## Exchange divergence and the probe-charge correction

### Premises and conventions

Hartree atomic units are used: energies in hartree, lengths in bohr. The crystal has a cubic primitive cell of edge $a$ and is sampled on an $n\times n\times n$ mesh of $N_k=n^3$ wave vectors containing $\Gamma$. Its orbitals then obey periodic boundary conditions on a cubic supercell of edge $L=na=N_k^{1/3}a$, which holds $N$ electrons and the neutralising nuclear charge. Differences $\mathbf q$ of mesh vectors plus reciprocal vectors $\mathbf G$ of the primitive cell make up the reciprocal vectors $\mathbf Q=\mathbf q+\mathbf G$ of the supercell.

The state is a closed-shell determinant of an insulator, with the same number of doubly occupied bands at every mesh vector. The orbitals $\varphi_i$ are orthonormal over the supercell, and

$$\gamma(\mathbf r,\mathbf r')=\sum_i^{\rm occ}\varphi_i(\mathbf r)\varphi_i^*(\mathbf r'),\qquad \int_s\!\int_s|\gamma|^2\,d\mathbf r\,d\mathbf r'=\frac N2 ,$$

where $s$ denotes the supercell. The second relation follows from orthonormality.

### Where the divergence comes from

With pair densities $\rho_{ij}(\mathbf Q)=\int_s\varphi_i^*\varphi_j e^{-i\mathbf Q\cdot\mathbf r}d\mathbf r$, the exchange energy of the supercell is

$$E_x=-\frac1{L^3}\sum_{\mathbf Q}\frac{4\pi}{Q^2}\sum_{ij}^{\rm occ}|\rho_{ij}(\mathbf Q)|^2 .$$

At $\mathbf Q=0$, orthonormality gives $\rho_{ij}(0)=\delta_{ij}$. The weight of this term is therefore $N/2$, and the term diverges.

The classical Coulomb terms do not have this problem. If the $\mathbf Q=0$ term is represented by a constant $c$ added to the interaction of all charges, it contributes $\tfrac c2(N-Z)^2$ to the energy and $c(N-Z)$ to the potential felt by an electron, where $Z$ is the total nuclear charge. Both vanish for $N=Z$. Exchange has no nuclear counterpart, so its $\mathbf Q=0$ term needs a separate treatment.

Omitting the term replaces $1/u$ by the periodic kernel

$$v_{\rm per}(\mathbf u)=\frac1{L^3}\sum_{\mathbf Q\ne0}\frac{4\pi}{Q^2}e^{i\mathbf Q\cdot\mathbf u},\qquad
\nabla^2v_{\rm per}=-4\pi\Big[\sum_{\mathbf R}\delta(\mathbf u-\mathbf R)-\frac1{L^3}\Big],$$

where $\mathbf R$ runs over supercell translations and the sum is understood with a Gaussian convergence factor that is removed at the end. This is the potential of a lattice of unit charges in a uniform neutralising background, with zero average.

### The kernel near the origin

Let $w(\mathbf u)=v_{\rm per}(\mathbf u)-1/u$. It is smooth for $u<L$ and satisfies $\nabla^2w=4\pi/L^3$ there. Define the Madelung potential with a positive sign by

$$v_M=-w(0).$$

Thus $-v_M$ is the potential that a unit probe charge feels from its own images and the background. By scaling, $w(\mathbf u)=L^{-1}g(\mathbf u/L)$ with $g$ independent of $L$. Cubic symmetry removes the odd orders of the Taylor series and makes the second order proportional to $u^2$. Since $\nabla^2u^2=6$, its coefficient is $2\pi/(3L^3)$:

$$v_{\rm per}(\mathbf u)=\frac1u-v_M+\frac{2\pi}{3L^3}u^2+O\!\left(\frac{u^4}{L^5}\right). \tag{1}$$

### Value of $v_M$ for the simple cubic supercell

Average $v_{\rm per}$ over the normalised Gaussian $(b/\pi)^{3/2}e^{-br^2}$. Its Fourier transform is $e^{-Q^2/4b}$ and its average of $1/r$ is $2\sqrt{b/\pi}$. Write $\mathbf Q=2\pi\mathbf m/L$ with integer $\mathbf m$, and define

$$y=\frac{\pi}{bL^2},\qquad \theta(x)=\sum_{m=-\infty}^{\infty}e^{-\pi m^2x}.$$

Because $4\pi/(L^3Q^2)=1/(\pi Lm^2)$ and $e^{-\pi m^2y}/(\pi m^2)=\int_y^\infty e^{-\pi m^2x}dx$, the average is

$$\langle v_{\rm per}\rangle_b=\frac{A(y)}L,\qquad A(y)=\int_y^\infty[\theta(x)^3-1]\,dx. \tag{2}$$

For $y<1$, split the integral at $x=1$. On the lower part use Jacobi's identity $\theta(x)=x^{-1/2}\theta(1/x)$:

$$\int_y^1[\theta^3-1]dx=\int_y^1x^{-3/2}\big[\theta(1/x)^3-1\big]dx+\int_y^1\big(x^{-3/2}-1\big)dx .$$

The last integral equals $2/\sqrt y-3+y$. In the first one, substitute $x\to1/x$, which turns $x^{-3/2}dx$ into $x^{-1/2}dx$ on the interval from $1$ to $1/y$. Collecting the pieces gives

$$A(y)=\frac2{\sqrt y}-c_M+y-\delta(y), \tag{3}$$

$$c_M=3-\int_1^\infty\big(1+x^{-1/2}\big)[\theta(x)^3-1]\,dx,\qquad
\delta(y)=\int_{1/y}^\infty x^{-1/2}[\theta(x)^3-1]\,dx .$$

As $x$ grows, $\theta^3-1$ behaves as $6e^{-\pi x}$, so $\delta(y)=O(e^{-\pi/y})$ for small $y$. Since $2/(L\sqrt y)=2\sqrt{b/\pi}$ is the average of $1/r$, the average of $w$ is $(-c_M+y-\delta)/L$. In the limit $b\to\infty$, that is $y\to0$, this average becomes $w(0)$. Hence

$$v_M=\frac{c_M}L,\qquad c_M=\;$$ 2.8373.

### The error made by omission

Compare the mesh with the infinite crystal at the same occupied Bloch projector. Let $\gamma_\infty$ be the density matrix of the infinite crystal, and assume the insulating decay $|\gamma_\infty(\mathbf r,\mathbf r')|\le Ce^{-\kappa|\mathbf r-\mathbf r'|}$ with $\kappa>0$.

**Step 1: the mesh density matrix.** Let $g_{\mathbf k}$ be the contribution of wave vector $\mathbf k$, so that $\gamma_\infty$ is the Brillouin-zone average of $g_{\mathbf k}$ and $\gamma$ is its mesh average. Bloch's theorem gives $g_{\mathbf k}(\mathbf r,\mathbf r'+\mathbf R)=e^{-i\mathbf k\cdot\mathbf R}g_{\mathbf k}(\mathbf r,\mathbf r')$. By Poisson summation, $\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}$ selects the mesh vectors with equal weight, so

$$\gamma(\mathbf r,\mathbf r')=\sum_{\mathbf R}\gamma_\infty(\mathbf r,\mathbf r'+\mathbf R).$$

**Step 2: image products.** In $|\gamma|^2$, products of two different images, at separations $\mathbf u$ and $\mathbf u+\mathbf R$, are bounded by $C^2e^{-\kappa(|\mathbf u|+|\mathbf u+\mathbf R|)}$. Because $|\mathbf u|+|\mathbf u+\mathbf R|\ge R$, this is at most $C^2e^{-\kappa R/2}e^{-\kappa u/2}$. Their total contribution per electron vanishes exponentially with $L$. The remaining squares unfold the integral over $\mathbf r'$ from the supercell to all space.

**Step 3: the exchange energy per electron.** Define

$$h(\mathbf u)=\frac2N\int_s|\gamma_\infty(\mathbf r,\mathbf r+\mathbf u)|^2d\mathbf r,\qquad\int h(\mathbf u)\,d\mathbf u=1,$$

where the normalisation expresses the idempotency of $\gamma_\infty$. Up to the exponentially small terms, the exchange energy per electron is $-\tfrac12\int h\,v_{\rm per}\,d\mathbf u$ when the $\mathbf Q=0$ term is omitted, and $-\tfrac12\int h\,u^{-1}d\mathbf u$ in the infinite crystal. Inserting (1), with the exponential decay of $h$ controlling large $u$, gives

$$e_x^{\rm omit}-e_x^{\infty}=\frac{v_M}2-\frac{\pi}{3L^3}\langle u^2\rangle_h+O(L^{-5}). \tag{4}$$

Since $v_M=c_M/(N_k^{1/3}a)$, omission leaves an error of order $N_k^{-1/3}$. Adding the constant $v_M$ to the exchange kernel cancels it, and the remaining error is of order $N_k^{-1}$. In reciprocal space this means giving the missing coefficient $4\pi/Q^2$ at $\mathbf Q=0$ the finite value $L^3v_M$.

### The correction in a local basis

Let $\chi_\mu$ be the Bloch functions built from the local basis, $S$ their overlap matrix over the supercell, and $P=2CC^\dagger$ the density matrix, with occupied coefficients obeying $C^\dagger SC=1$. The closed-shell Fock matrix is $F=H^{\rm core}+J-\tfrac12K$, with

$$K_{\mu\nu}=\sum_{\lambda\sigma}P_{\lambda\sigma}\int_s\!\int_s\chi_\mu^*(\mathbf r)\chi_\lambda(\mathbf r)\,v(\mathbf r-\mathbf r')\,\chi_\sigma^*(\mathbf r')\chi_\nu(\mathbf r')\,d\mathbf r\,d\mathbf r' .$$

For the constant kernel $v=v_M$ the double integral factorises into overlaps, so $K$ changes by $v_M\,SPS$ and

$$F'=F-\frac{v_M}2\,SPS. \tag{5}$$

$S$ and $P$ are block diagonal in the wave vector, so (5) holds separately in each $\mathbf k$ block.

**Levels.** Let $FC_p=\varepsilon_pSC_p$ with $C_p^\dagger SC_q=\delta_{pq}$. For an occupied orbital, $PSC_i=2C_i$. For a virtual orbital, $PSC_a=0$. Therefore

$$F'C_i=(\varepsilon_i-v_M)SC_i,\qquad F'C_a=\varepsilon_aSC_a .$$

Every occupied level falls by $v_M$, while the virtual levels and all orbitals stay as they were. The gap widens by $v_M$, so a self-consistent solution whose occupied levels lie below its virtual levels keeps that ordering and remains self-consistent.

**Energy.** The exchange energy is $-\tfrac14\mathrm{Tr}(PK)$. Its change follows from $PSP=2P$ and $\mathrm{Tr}(PS)=N$:

$$\Delta E=-\frac{v_M}4\mathrm{Tr}(PSPS)=-\frac{v_M}2N. \tag{6}$$

This is $-v_M/2$ per electron. The shift is the same for every closed-shell determinant with $N$ electrons, so the minimising determinant does not change either.

**Unrestricted form.** For spin $\sigma$, with $P^\sigma=C^\sigma C^{\sigma\dagger}$, exchange enters the Fock matrix as $-K^\sigma$. The same factorisation gives

$$F'^\sigma=F^\sigma-v_M\,SP^\sigma S,\qquad \Delta E=-\frac{v_M}2\sum_\sigma\mathrm{Tr}(P^\sigma SP^\sigma S)=-\frac{v_M}2N .$$

### Illustration: a hydrogen atom in a cubic box

One hydrogen atom with a spin-up electron sits in a box of edge $L$, sampled at $\Gamma$, so the box is the supercell and $N=1$. The basis is one Gaussian, $(2\alpha/\pi)^{3/4}e^{-\alpha r^2}$, repeated in every box. For the isolated atom the energy in this basis is

$$E_{\rm at}(\alpha)=\frac{3\alpha}2-2\sqrt{\frac{2\alpha}\pi},$$

with its minimum at $\alpha=8/(9\pi)$, where $E_{\rm at}=-4/(3\pi)$. This exponent is kept in the box. Products of Gaussians on different atoms are dropped. For the smaller box used below, the sum of their overlaps with one atom is 8.5 × 10⁻⁹.

The electron density is a Gaussian of exponent $2\alpha$. The distribution $h$ of the difference between two points drawn from it is a Gaussian of exponent $\alpha$. Equation (2) with $b=2\alpha$ and $b=\alpha$ then gives, with the $\mathbf Q=0$ terms omitted,

$$E_{en}=-\frac1LA\!\left(\frac\pi{2\alpha L^2}\right),\qquad E_J=-E_x=\frac1{2L}A\!\left(\frac\pi{\alpha L^2}\right),\qquad E_{nn}=\frac{w(0)}2=-\frac{v_M}2 .$$

Hartree and exchange terms cancel for one electron, in the energy and in the Fock matrix. Hence

$$\varepsilon=\frac{3\alpha}2+E_{en},\qquad E=\varepsilon-\frac{v_M}2 .$$

Inserting (3) without the exponentially small $\delta$ yields

$$\varepsilon=E_{\rm at}+v_M-\frac{\pi}{2\alpha L^3},\qquad E=E_{\rm at}+\frac{v_M}2-\frac{\pi}{2\alpha L^3}.$$

The correction subtracts $v_M$ from $\varepsilon$ and $v_M/2$ from $E$ and from $E_x$. Both $\varepsilon'$ and $E'$ then equal $E_{\rm at}-\pi/(2\alpha L^3)$, and no term in $1/L$ is left. The empty spin-down level is untouched because $P^\downarrow=0$.

The table evaluates the lattice sums through the integral $A$ in (2). Energies are in hartree, and primes mark corrected values.

| Quantity | $L=$ 12 bohr | $L=$ 24 bohr | isolated atom |
|---|---|---|---|
| $v_M$ | 0.23644 | 0.11822 | 0 |
| $E_x$ | -0.18510 | -0.24140 | -0.30011 |
| $E_x'$ | -0.30332 | -0.30051 | -0.30011 |
| $\varepsilon$ | -0.19118 | -0.30659 | -0.42441 |
| $\varepsilon'$ | -0.42763 | -0.42481 | -0.42441 |
| $E$ | -0.30941 | -0.36570 | -0.42441 |
| $E'$ | -0.42763 | -0.42481 | -0.42441 |

Doubling the edge halves $v_M$ and reduces the remaining error of $E'$ by a factor of eight.

The box edge $L$ is varied in the figure, which shows on logarithmic axes how far $E_x$ and $E_x'$ lie from the exchange energy of the isolated atom, with the exponent fixed at $\alpha=8/(9\pi)$. Without the correction the error falls slowly, nearly as $1/L$; with it the error is smaller throughout and falls as $1/L^3$.

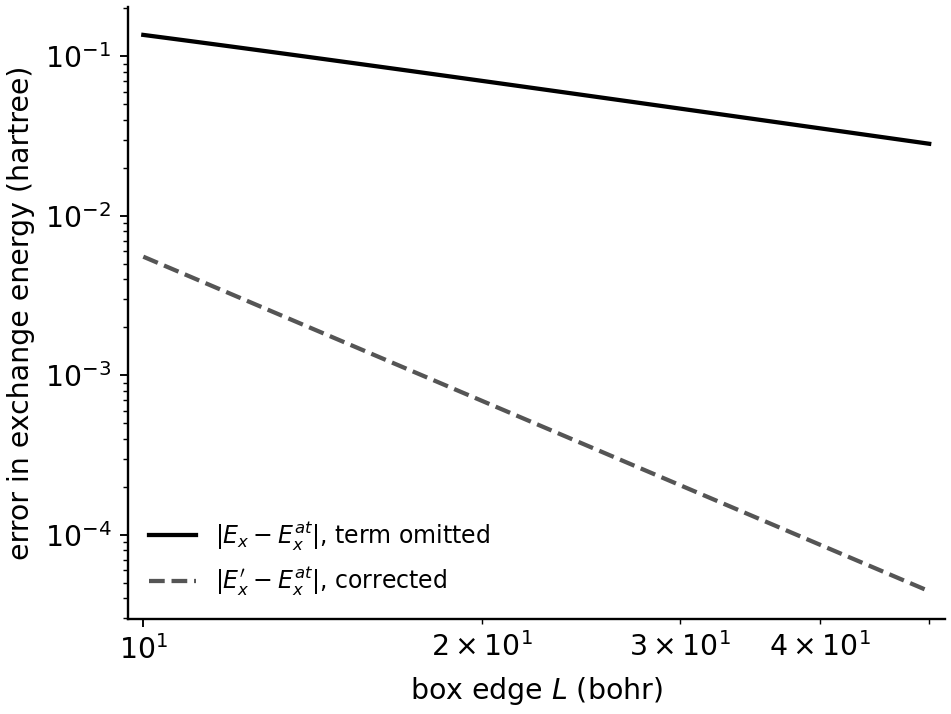

The second column also gives the exchange energy per atom of a spin-polarised lattice of such atoms with cell edge 12 bohr and a $2\times2\times2$ mesh. Its supercell edge is 24 bohr, and with overlaps between atoms dropped, $|\gamma|^2$ reduces to a sum of one-atom terms. For this lattice, going from $N_k=1$ to $N_k=8$ halves the leading exchange error $v_M/2$, in accordance with $N_k^{-1/3}$.